# A stiffness with no limit at $q=0$

In a polar crystal, cations and anions moving against each other polarize the medium. If the motion is a wave with wave vector $\mathbf q$, the polarization $\mathbf P$ carries bound charge, and that charge makes a macroscopic field. In Gaussian-type atomic units,

$$\mathbf E=-4\pi\,\hat{\mathbf q}\,(\hat{\mathbf q}\cdot\mathbf P).$$

Only the unit vector $\hat{\mathbf q}$ appears. A longer wave has weaker bound charge, but its potential per unit charge grows to match, so the field at given $\mathbf P$ stays the same however long the wave.

Now move the ions along $x$, with $\mathbf q$ at an angle $\theta$ to $x$. The field opposes the part of the motion along $\hat{\mathbf q}$, and only part of the resulting force points back along $x$. Each projection costs a factor $\cos\theta$, so for long waves the stiffness is

$$K_{xx}(\mathbf q)=K_{\rm T}+\Delta K\cos^2\theta ,$$

where $K_{\rm T}$ is the stiffness without a macroscopic field and $\Delta K$ is what the field adds to a longitudinal wave. Panel (a) maps this expression for a model rocksalt crystal of polarizable point ions, with parameters roughly like those of magnesium oxide.

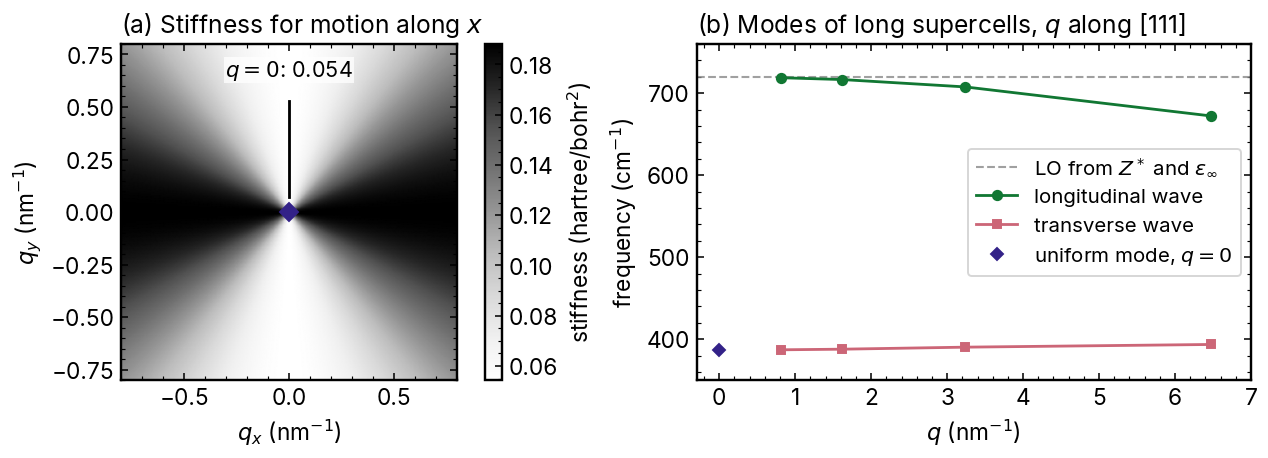

Follow any straight ray towards the centre of (a). The shade never changes, yet each direction brings its own shade. The function is bounded everywhere and has no limit at the origin.

The value at the origin must therefore come from elsewhere. At $q=0$ the displacement is uniform, and the electrical boundary condition decides the field. A calculation with a periodic potential forces the average field to vanish, so the diamond takes the value of the white vertical axis, 0.054 hartree/bohr². It is not an average over the directions around it.

## Grey is not a frequency

It is tempting to read the grey diagonals as modes of intermediate frequency. Test this with the scale bar. At 45° the stiffness is halfway between white and black, about 0.121 hartree/bohr². Frequency goes as the square root of stiffness, and the white value corresponds to the diamond in (b), at 387 cm⁻¹. The diagonal would then give

$$387\sqrt{0.121/0.054}\approx 580\ \text{cm}^{-1}.$$

Panel (b) has nothing near 580 cm⁻¹ at small $q$. Its waves run along [111], but in a cubic crystal the long-wave frequencies are the same for every direction of $\mathbf q$. What turns with $\mathbf q$ is the polarization of the modes. At 45°, motion along $x$ is an equal mixture of a longitudinal and a transverse displacement, and $K_{xx}$ is the mean of their two stiffnesses. Only the extremes of the map belong to modes. Black, at 0.188, gives $387\sqrt{0.188/0.054}\approx 722$ cm⁻¹, which agrees with the dashed line within the rounding of the stiffnesses.

## What a larger supercell can and cannot do

The points in (b) come from supercells of increasing length, which admit waves of decreasing $q$. The green points climb towards the dashed line, while the uniform mode stays level with the transverse branch. Lengthening the cell adds a green point closer to the vertical axis. It does not lift the diamond.

This matters when phonons are interpolated. Force constants cut off at a finite range give a dynamical matrix that is a finite sum of terms $e^{i\mathbf q\cdot\mathbf R}$, with $\mathbf R$ a lattice vector. Such a sum is continuous, so it cannot reproduce the centre of (a). If it matches both the diamond and the leftmost green point, its longitudinal branch must rise by some 330 cm⁻¹ within 0.8 nm⁻¹. A longer cell squeezes that false rise into a narrower interval but never removes it. The remedy is to treat the long-range dipole part analytically and, at the zone centre, to add the field term for a stated direction $\hat{\mathbf q}$.

One restriction applies to the transverse branch. Here "$q\to0$" means small on the scale of the lattice but still large compared with the wave number of light at the same frequency, which is below $10^{-3}$ nm⁻¹ and far too small to resolve in either panel. Closer in, the transverse vibration mixes with light, and the electrostatic picture no longer suffices.